# Plasma–oxide current balance and the antenna ratio

**Problem.** A gate electrode wired to an exposed conductor collects charge from a plasma. The charge leaves through the gate dielectric. Find the gate voltage, the dielectric current and the injected charge.

## 1. Conventions and premises

- $e>0$ is the elementary charge, $m$ the electron mass, $M$ the ion mass. $T_e$ is the electron temperature in volts, so the thermal energy is $eT_e$.
- The substrate is held at potential zero. $V$ is the gate potential, $V_p$ the potential of the bulk plasma above the antenna.
- Current is positive from plasma to gate, and from gate to substrate.
- $A_{ant}$ is the conductor area that collects ions and electrons, $A_{ox}$ the gate dielectric area, and $AR=A_{ant}/A_{ox}$ the antenna ratio.

Premises:

1. The plasma is steady, with bulk density $n_0$, one species of singly charged positive ion and no negative ions. The surface emits no electrons.
2. Ions start at rest in the bulk and fall to the surface without collisions. The sheath is planar, and no ions are created in it.
3. Electrons leave the bulk with a Maxwellian velocity distribution and cross the retarding potential without collisions. Up to and near the sheath edge their density is taken as $n_0\exp[(\phi-V_p)/T_e]$ at local potential $\phi$.
4. The whole voltage $V$ drops across a dielectric of total thickness $t_{ox}$. Its current density $J_{ox}(E)$ depends on the mean field $E=V/t_{ox}$ alone, with $J_{ox}(0)=0$, a continuous derivative, $J_{ox}'(E)>0$ for $E\neq0$, and no upper bound as $E\to\infty$.
5. The dielectric does not change during the exposure.

## 2. Ion current

Let $\varphi$ be the potential measured from the sheath edge, where both densities equal $n_s$ and the ion speed is $u$. Energy conservation and ion continuity give

$$n_i=n_s\left(1-\frac{2e\varphi}{Mu^2}\right)^{-1/2},\qquad n_e=n_s\,e^{\varphi/T_e}.$$

Put these into Poisson's equation $\varphi''=(e/\varepsilon_0)(n_e-n_i)$ and keep the first order in $\varphi$:

$$\varphi''=\frac{en_s}{\varepsilon_0T_e}\left(1-\frac{eT_e}{Mu^2}\right)\varphi .$$

For $Mu^2<eT_e$ the solutions oscillate, so a monotonic sheath needs $Mu^2\ge eT_e$. This is the Bohm criterion. Take its marginal form as a further premise:

$$u=u_B=\sqrt{eT_e/M}.$$

An ion that started at rest has then fallen through $Mu_B^2/(2e)=T_e/2$. The sheath edge lies at $V_p-T_e/2$, and its density is $n_s=n_0e^{-1/2}$. Hence

$$\boxed{J_i=e\,n_0\,e^{-1/2}\sqrt{\frac{eT_e}{M}}}$$

$J_i$ does not contain $V$, provided the surface lies below the sheath edge, $V<V_p-T_e/2$.

## 3. Electron current

An electron reaches the surface if its normal velocity exceeds $v_0$, where $\tfrac12mv_0^2=e(V_p-V)$. With $a=m/(2eT_e)$ the flux is

$$\Gamma_e=n_0\int_{v_0}^{\infty}v\sqrt{\frac a\pi}\,e^{-av^2}dv=\frac{n_0}{2\sqrt{\pi a}}\,e^{-av_0^2}.$$

Since $av_0^2=(V_p-V)/T_e$, the magnitude of the electron current density is

$$J_e=e\,n_0\sqrt{\frac{eT_e}{2\pi m}}\;e^{-(V_p-V)/T_e}.$$

## 4. Floating potential

A surface that passes no net current sits at $V_f$, where $J_e=J_i$:

$$e^{-(V_p-V_f)/T_e}=e^{-1/2}\sqrt{\frac{2\pi m}{M}} .$$

Take the logarithm:

$$\boxed{V_p-V_f=\frac{T_e}{2}\left[1+\ln\frac{M}{2\pi m}\right]}$$

For $M>2\pi m$ this exceeds $T_e/2$, so every $V\le V_f$ meets the condition of section 2.

Dividing $J_e(V)$ by $J_e(V_f)=J_i$ gives $J_e(V)=J_i\,e^{(V-V_f)/T_e}$. The net current density to the antenna is therefore

$$J_{net}(V)=J_i\left[1-e^{(V-V_f)/T_e}\right].$$

$V_f$ is counted from the substrate. It stresses the dielectric because the substrate is held at a different potential.

## 5. The balance equation

In the steady state the antenna current equals the dielectric current, $A_{ant}J_{net}=A_{ox}J_{ox}$. Divide by $A_{ox}$:

$$\boxed{AR\,J_i\left[1-e^{(V-V_f)/T_e}\right]=J_{ox}\!\left(\frac{V}{t_{ox}}\right)}$$

**One solution.** Take $V_f>0$ and let $g(V)$ be the left side minus the right side.

- $g$ is continuous and strictly decreasing.
- $g(0)=AR\,J_i(1-e^{-V_f/T_e})>0$.
- $g(V_f)=-J_{ox}(V_f/t_{ox})<0$.

So there is one root $V^*$, and $0<V^*<V_f$. Write $E^*=V^*/t_{ox}$ and $J^*=J_{ox}(E^*)$.

**Trends.** Define

$$G=\frac{J_{ox}'(E^*)}{t_{ox}},\qquad S=\frac{AR\,J_i}{T_e}\,e^{(V^*-V_f)/T_e}.$$

Differentiating the balance at fixed plasma gives

$$G\,dV^*-GV^*\,d\ln t_{ox}=J^*\,d\ln AR-S\,dV^*,$$

$$\frac{\partial V^*}{\partial\ln AR}=\frac{J^*}{G+S},\qquad \frac{\partial V^*}{\partial\ln t_{ox}}=\frac{G\,V^*}{G+S}.$$

Both are positive. A larger antenna raises the voltage, and with it the field and the current. A thicker dielectric raises the voltage but lowers $J_{net}$, hence $J^*$ and $E^*$.

## 6. The two limits, for $V_f>0$

**Thick dielectric: voltage limited.** Let $\delta=J_{ox}(V_f/t_{ox})/(AR\,J_i)$. Since $V^*<V_f$, $J^*<\delta\,AR\,J_i$. The balance then gives $1-e^{-(V_f-V^*)/T_e}<\delta$, and for $\delta<1$

$$0<V_f-V^*<-T_e\ln(1-\delta).$$

As $t_{ox}\to\infty$, $\delta\to0$ and $V^*\to V_f$.

**Thin dielectric: current limited.** Since $V^*>0$,

$$J^*<J_{sc}\equiv AR\,J_i\left(1-e^{-V_f/T_e}\right).$$

Let $E_{sc}$ be the field at which $J_{ox}(E_{sc})=J_{sc}$. Then $E^*<E_{sc}$, so $V^*<t_{ox}E_{sc}$ and

$$AR\,J_i\left[1-e^{(t_{ox}E_{sc}-V_f)/T_e}\right]<J^*<J_{sc}.$$

As $t_{ox}\to0$ both bounds meet, and $J^*\to J_{sc}$. The limit becomes $AR\,J_i$ if, in addition, $V_f\gg T_e$. Otherwise electrons cancel part of the ion current even at zero gate voltage.

**Opposite polarity.** For $V_f<0$ and $V_p>T_e/2$, the signs of $g(V_f)$ and $g(0)$ put the root in $V_f<V^*<0$. The bound is then

$$|J^*|<AR\,J_i\left(e^{|V_f|/T_e}-1\right),$$

which exceeds $AR\,J_i$ when $|V_f|>T_e\ln2$. Electrons carry the surplus.

## 7. Injected charge

Return to $V_f>0$. Let $C$ be the constant capacitance between gate node and substrate, antenna included, per unit gate dielectric area. The plasma is on from $t=0$ to $t_p$, and $V(0)=0$. Charge conservation gives

$$C\frac{dV}{dt}=AR\,J_{net}(V)-J_{ox}(V/t_{ox})=g(V).$$

Since $g>0$ below $V^*$ and $g(V^*)=0$, $V$ rises towards $V^*$ without crossing it. During the rise:

- $J_{ox}\le J^*$, so the injected charge per gate area obeys $Q_{inj}\le J^*t_p$.
- $AR\,J_{net}\ge J^*$, so the collected charge is at least $J^*t_p$. Of this, $CV(t_p)\le CV^*$ stays on the node.

Together,

$$\boxed{J^*t_p-CV^*\le Q_{inj}\le J^*t_p}$$

With $J^*<J_{sc}$, the charge stays below $AR\,J_i\,t_p\,(1-e^{-V_f/T_e})$.

## 8. Largest permitted antenna ratio

Let $Q_m$ be a permitted injected charge per gate area. Set $J_m=Q_m/t_p$, find $E_m$ from $J_{ox}(E_m)=J_m$, and put $V_m=t_{ox}E_m$.

- If $V_m\ge V_f$, then $V^*<V_f\le V_m$ for every $AR$, so $J^*<J_m$ and the charge limit is never reached.
- If $V_m<V_f$, solve the balance for $AR$:

$$\boxed{AR_{max}=\frac{Q_m}{t_p\,J_i\left[1-e^{(V_m-V_f)/T_e}\right]}}$$

$J^*$ rises with $AR$, and $Q_{inj}\le J^*t_p$. Hence $AR\le AR_{max}$ is sufficient for $Q_{inj}\le Q_m$.

## 9. Illustration: H$_2$ plasma on a HfO$_2$ gate stack

**Plasma model.** The sole positive ion is assumed to be H$_3^+$, with $M$ = 3.024 amu. Also assumed are $T_e$ = 3 V, $n_0$ = 10¹⁰ cm$^{-3}$ and $V_p$ = 16 V.

**Stack model.** The HfO$_2$ stack is one effective layer with the assumed law

$$J_{ox}(E)=K E^2e^{-B/E}\quad(E>0),\qquad J_{ox}(0)=0,$$

where $K$ = 10⁻⁶ A V$^{-2}$ and $B$ = 10 V/nm are assumed. This law meets premise 4 for $E\ge0$, the range used here. To invert it, set $y=B/(2E)$. Then $\sqrt{J/K}=Ee^{-B/(2E)}$ becomes $ye^y=\tfrac B2\sqrt{K/J}$, so

$$E=\frac{B}{2\,W\!\left(\tfrac B2\sqrt{K/J}\right)},$$

with $W$ the principal branch of the Lambert function.

**Exposure.** $AR$ = 1000, $t_p$ = 10 s, and total stack thickness 3 nm or 10 nm.

**Plasma side.**

- $J_i$ = 0.951 mA cm$^{-2}$, so $AR\,J_i$ = 0.951 A cm$^{-2}$.
- $V_p-V_f$ = 11.7 V, so $V_f$ = 4.33 V.
- $J_{sc}$ = 0.727 A cm$^{-2}$.

**Numerical root of the balance.**

| Quantity | 3 nm stack | 10 nm stack |
|---|---|---|
| $V^*$ (V) | 1.68 | 4.33 |
| $E^*$ (V/nm) | 0.560 | 0.433 |
| $J^*$ (A cm$^{-2}$) | 0.558 | 0.00174 |
| $J^*/(AR\,J_i)$ | 0.587 | 0.00183 |
| $J^*t_p$ (C cm$^{-2}$) | 5.58 | 0.0174 |

The thicker stack is voltage limited: $V^*$ lies 5.50 mV below $V_f$, within the bound of 5.68 mV from section 6. In the thinner stack the current lies between the bounds 0.555 and 0.727 A cm$^{-2}$.

The plot below shows $V^*$ against the stack thickness at $AR$ = 1000, with the plasma and the dielectric law held fixed, together with its upper bounds $t_{ox}E_{sc}$ and $V_f$. For thin stacks $V^*$ follows the rising line of the current limit, and for thick stacks it levels off at $V_f$. The two bounds cross at $t_{ox}$ = 7.63 nm, and around this thickness $V^*$ bends from one to the other.

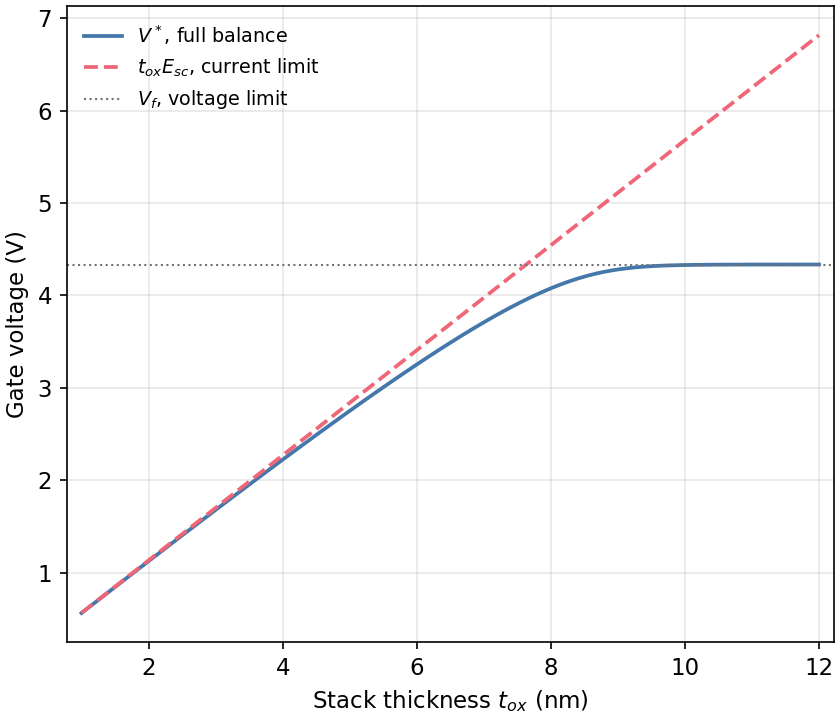

For the thinner stack and an assumed $C$ = 2 × 10⁻⁵ F cm$^{-2}$, the stored charge is $CV^*$ = 3.36 × 10⁻⁵ C cm$^{-2}$. This is less than one ten-thousandth of $J^*t_p$, so $J^*t_p$ gives the injected charge to that accuracy.

**Antenna rule.** Assume a permitted charge $Q_m$ = 1 C cm$^{-2}$. Then $J_m$ = 0.100 A cm$^{-2}$ and $E_m$ = 0.516 V/nm.

- Thinner stack: $V_m$ = 1.55 V, below $V_f$, and $AR_{max}$ = 174. The chosen antenna exceeds this ratio.
- Thicker stack: $V_m$ = 5.16 V, above $V_f$. In this model no antenna ratio reaches the charge limit.